## Problem

A long trench of width $w$ is etched into n-type polysilicon through a thin mask. Directional ions drive the floor down at constant speed $V$, while Cl atoms arriving in straight lines from the plasma slowly etch the sidewalls. A surface exposed to the full open-surface flux of Cl atoms would be etched laterally at the rate $r_0$. Find the wall recess $u(z,T)$ at depth $z$ after etching for a time $T$, to leading order in $r_0$. Then find the next term in $r_0$ and evaluate both for a model trench.

## Premises and conventions

The depth $z$ is measured downward from the mask plane $z=0$. The opening occupies $0<x<w$ in that plane, and the trench is unbounded along $y$. The recess $u\ge 0$ is the horizontal distance by which a wall has moved back under the mask edge. Both walls recede symmetrically.

1. The Cl atoms arrive at the opening with the same intensity $I$ from every direction of the upper half-space and at every point of the opening. Intensity means number per unit time, per unit area perpendicular to the direction of flight, and per unit solid angle.
2. Atoms cross the trench without collisions, in a time short enough for the trench shape to be treated as fixed during the flight.
3. Walls, floor and mask absorb every Cl atom that strikes them. Reaction products neither etch nor deposit.
4. The mask has zero thickness and its edges do not move.
5. The wall is etched by Cl atoms alone, at a normal speed proportional to the local incident flux: $r=r_0\,\Gamma/\Gamma_0$, where $\Gamma_0$ is the flux on an open surface.
6. The floor starts at $z=0$ at time $t=0$ and moves at constant $V$. Its edges stay vertically below the mask edges, so each wall element is created with zero recess.
7. "Small recess" means the limit $r_0\to 0$ with $z>0$, $w$, $V$ and $T$ fixed. Then $u/w$, $u/z$ and the wall slope all tend to zero.

## (a) Flux per unit angle in the cross-section

Take a surface element whose normal lies in the $xz$ plane. Describe the direction from the element back towards the source by two angles: $\psi$, its inclination out of the $xz$ plane, and $\phi$, the angle between its projection on that plane and the surface normal. The solid angle element is $d\Omega=\cos\psi\,d\psi\,d\phi$, and the cosine of the angle of incidence is $\cos\psi\cos\phi$.

The trench has no ends, so whether a direction leads to the opening depends on $\phi$ and not on $\psi$. Hence all $\psi$ from $-\pi/2$ to $\pi/2$ contribute:

$$
d\Gamma = I\cos\phi\,d\phi\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi
=\frac{\pi I}{2}\cos\phi\,d\phi .
$$

For an open surface, $\phi$ also runs from $-\pi/2$ to $\pi/2$. Since $\int\cos\phi\,d\phi=2$ over this range, $\Gamma_0=\pi I$. Therefore

$$
\frac{d\Gamma}{\Gamma_0}=\frac12\cos\phi\,d\phi .
$$

## (b) Fraction of the flux reaching depth $z$

In the limit of premise 7 the flux is evaluated on the vertical wall $x=0$. Its normal is horizontal and points into the trench, so $\phi$ is the elevation above the horizontal.

A line leaving the wall at depth $z$ with elevation $\phi>0$ reaches the mask plane at $x=z\cot\phi$. It passes through the opening if $0<z\cot\phi<w$, that is, if

$$
\arctan\frac{z}{w}<\phi<\frac{\pi}{2}.
$$

Lines at smaller elevations lead to the opposite wall or to the floor. By premise 3 these surfaces send back no Cl atoms. The fraction of the open-surface flux is therefore

$$
g(z)=\frac{\Gamma(z)}{\Gamma_0}
=\frac12\int_{\arctan(z/w)}^{\pi/2}\cos\phi\,d\phi
=\frac12\left[1-\sin\!\left(\arctan\frac zw\right)\right].
$$

A right triangle with vertical side $z$ and horizontal side $w$ has hypotenuse

$$
s=\sqrt{z^2+w^2},
$$

so the sine equals $z/s$ and

$$
g(z)=\frac12\left[1-\frac{z}{\sqrt{z^2+w^2}}\right].
$$

**Check by integration over the opening.** An area element $dx\,dy$ of the opening lies at a distance $\rho=\sqrt{x^2+y^2+z^2}$ from the wall element. The cosine at the wall is $x/\rho$ and the cosine at the opening is $z/\rho$. The element contributes $I\,xz\,dx\,dy/\rho^4$. Dividing by $\Gamma_0=\pi I$ gives

$$
g(z)=\frac1\pi\int_0^w dx\int_{-\infty}^{\infty}\frac{xz\,dy}{(x^2+y^2+z^2)^2}
=\frac12\int_0^w\frac{xz\,dx}{(x^2+z^2)^{3/2}} .
$$

The inner integral was taken from $\int_{-\infty}^{\infty}dy/(q^2+y^2)^2=\pi/(2q^3)$ with $q^2=x^2+z^2$. An antiderivative of the last integrand is $-z/\sqrt{x^2+z^2}$, and its limits reproduce $g(z)$.

**Check by counting atoms.** Let the floor be at depth $D$. Per unit trench length, the two walls together receive

$$
2\Gamma_0\int_0^D g\,dz=\Gamma_0\left(D+w-\sqrt{D^2+w^2}\right).
$$

At a floor point $x$, the opening extends from an angle $\arctan(x/D)$ on one side of the vertical to $\arctan[(w-x)/D]$ on the other. The formula of part (a), now with a vertical normal, gives

$$
\frac{\Gamma_{\rm floor}(x)}{\Gamma_0}=\frac12\left[\frac{x}{\sqrt{x^2+D^2}}+\frac{w-x}{\sqrt{(w-x)^2+D^2}}\right].
$$

The two terms have equal integrals over $0<x<w$, so the floor receives $\Gamma_0(\sqrt{D^2+w^2}-D)$. Walls and floor together receive $\Gamma_0w$, which is the number entering through the opening per unit time and length.

## (c) Exposure time and leading recess

The floor reaches depth $z$ at time $z/V$. Before then there is no wall at that depth. Afterwards the mask edges stay fixed, and the further descent of the floor does not alter the set of lines leading to the opening. The leading-order flux at the element is therefore constant in time.

For $0<z\le VT$, premise 5 gives

$$
u(z,T)=\int_{z/V}^{T}r_0\,g(z)\,dt=r_0\,g(z)\left(T-\frac zV\right),
$$

and hence

$$
\boxed{\,u(z,T)=\frac{r_0}{2}\left[1-\frac{z}{\sqrt{z^2+w^2}}\right]\left(T-\frac zV\right)\,}
$$

to leading order in $r_0$.

The recess vanishes at the current floor, $z=VT$, where the exposure time is zero. As $z\to0$ the expression tends to $r_0T/2$, because a vertical wall sees half of the directions that an open surface sees. This is the limit of the leading term. The point $z=0$ itself is excluded by the requirement $u\ll z$.

For $z\gg w$, expansion of the square root gives $g\to w^2/(4z^2)$. At a fixed exposure time, doubling a large depth then reduces the recess by a factor of four.

The depth derivative at fixed $t$ follows from $g'(z)=-w^2/(2s^3)$. With the exposure time $\tau=t-z/V$,

$$
\frac{\partial u}{\partial z}=-r_0\left[\frac{w^2\tau}{2s^3}+\frac{g}{V}\right]<0 .
$$

The first term comes from the weaker flux at greater depth, the second from the later exposure. The leading-order wall is thus recessed more at the top than at the bottom.

## (d) Wall motion at finite recess

The next term requires the flux on a wall that has moved back and tilted. Place the element at $x=-u(z,t)$, and let its normal point upward from the horizontal by an angle $\beta$. The wall shape gives $\tan\beta=-\partial u/\partial z$.

The near mask edge is now a horizontal distance $u$ away, and the far edge a distance $w+u$. The opening is seen between the elevations

$$
\phi_1=\arctan\frac{z}{w+u},\qquad \phi_2=\arctan\frac{z}{u}.
$$

This requires the lines to the mask edges to be clear of the walls. The leading-order profile satisfies the condition: at a smaller depth $z'$, the line to the near edge lies a distance $u(z)z'/z$ behind that edge. This is less than $u(z)$, which is less than $u(z')$. The line to the far edge stays between the walls for the same reason.

With $\phi$ still measured from the horizontal, the angle to the tilted normal is $\phi-\beta$. A normal displacement corresponds to a horizontal displacement larger by $1/\cos\beta$ at fixed $z$. Using

$$
\frac{\cos(\phi-\beta)}{\cos\beta}=\cos\phi+\tan\beta\sin\phi ,
$$

the horizontal speed becomes

$$
\frac{\partial u}{\partial t}=\frac{r_0}{2}\left[\sin\phi_2-\sin\phi_1-\frac{\partial u}{\partial z}\,(\cos\phi_1-\cos\phi_2)\right],
$$

where the triangles to the two edges give

$$
\sin\phi_1=\frac{z}{\sqrt{z^2+(w+u)^2}},\quad
\cos\phi_1=\frac{w+u}{\sqrt{z^2+(w+u)^2}},
$$

$$
\sin\phi_2=\frac{z}{\sqrt{z^2+u^2}},\quad
\cos\phi_2=\frac{u}{\sqrt{z^2+u^2}} .
$$

Setting $u=0$ and $\partial u/\partial z=0$ on the right recovers $\partial u/\partial t=r_0g$.

## (e) The next term in $r_0$

Write $u=r_0u_1+r_0^2u_2+\dots$ at fixed $z>0$, with $u_1=g\tau$ from part (c). Each part of the bracket in (d) is expanded to first order in $r_0$:

- The near-edge sine is $\sin\phi_2=1-u^2/(2z^2)+\dots$, so it has no first-order change.
- The far-edge term $-\sin\phi_1$ changes by $u\,zw/s^3$, which contributes $r_0\,g\tau\,zw/s^3$.
- The tilt term already contains the slope, so its cosines are taken at $u=0$: $\cos\phi_1=w/s$ and $\cos\phi_2=0$. It contributes $r_0\,[w^2\tau/(2s^3)+g/V]\,w/s$.

Collecting the terms of order $r_0^2$ in the speed gives

$$
\frac{\partial u_2}{\partial t}=\frac12\left[\left(\frac{gzw}{s^3}+\frac{w^3}{2s^4}\right)\tau+\frac{gw}{Vs}\right].
$$

At fixed $z$, $dt=d\tau$. The wall is created with zero recess, so $u_2=0$ at $\tau=0$. Integrating up to $\Theta=T-z/V$ yields

$$
u_2=\frac14\left(\frac{gzw}{s^3}+\frac{w^3}{2s^4}\right)\Theta^2+\frac{gw\,\Theta}{2Vs}.
$$

Every term is positive for $\Theta>0$. To this order, the greater distance to the far edge and the upward tilt both increase the recess. The ratio of the second term to the first is $r_0u_2/u_1$, which is proportional to $r_0$ and vanishes in the limit of premise 7.

## (f) Numerical illustration: Cl atoms on n-type polysilicon

Consider a model trench of width $w=$ 200 nm, etched for $T=$ 100 s. The floor speed is assumed to be $V=$ 5 nm/s, and the lateral rate at full open-surface flux is assumed to be $r_0=$ 0.2 nm/s. The recess is required at $z=$ 150 nm.

The final floor depth is $VT=$ 500 nm, so a wall exists at the chosen depth. The remaining quantities follow in order:

| Quantity | Value |
|---|---|
| Distance $s=\sqrt{z^2+w^2}$ | 250 nm |
| Flux fraction $g$ | 0.200 |
| Exposure time $\Theta=T-z/V$ | 70 s |
| Leading recess $r_0g\Theta$ | 2.80 nm |
| Next term $r_0^2u_2$ | 0.114 nm |

The boxed formula therefore gives a recess of **2.80 nm on each wall**. The leading recess is less than one twentieth of both $z$ and $w$, and the next term amounts to 4.1 % of the leading one. Since $V$ and $r_0$ are assumed, these values belong to the model trench. With both walls receding, its leading-order width at this depth is $w+2u=$ 205.6 nm.

How does the recess vary along the wall, and how much does the next term change it? The plot shows the leading recess and the sum of both terms against depth, for $w=$ 200 nm, $T=$ 100 s, $V=$ 5 nm/s and $r_0=$ 0.2 nm/s. Both curves fall towards zero near the floor, and the next term raises the recess only slightly, most visibly in the upper part of the wall.

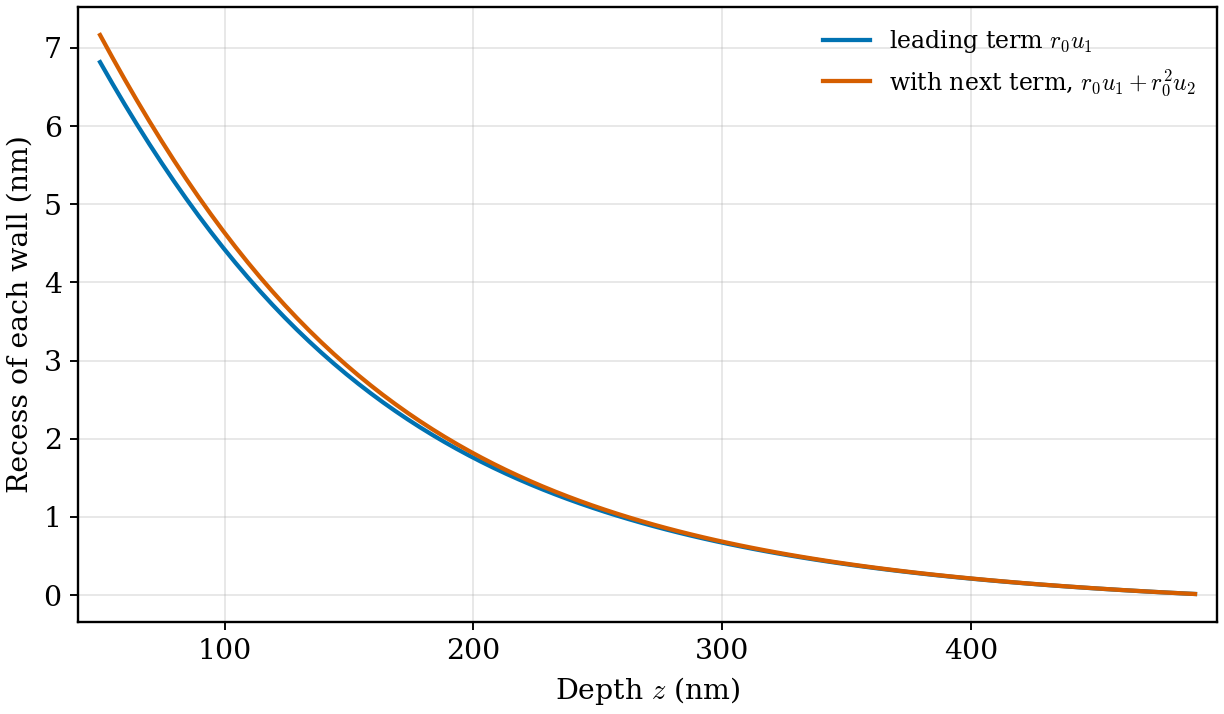

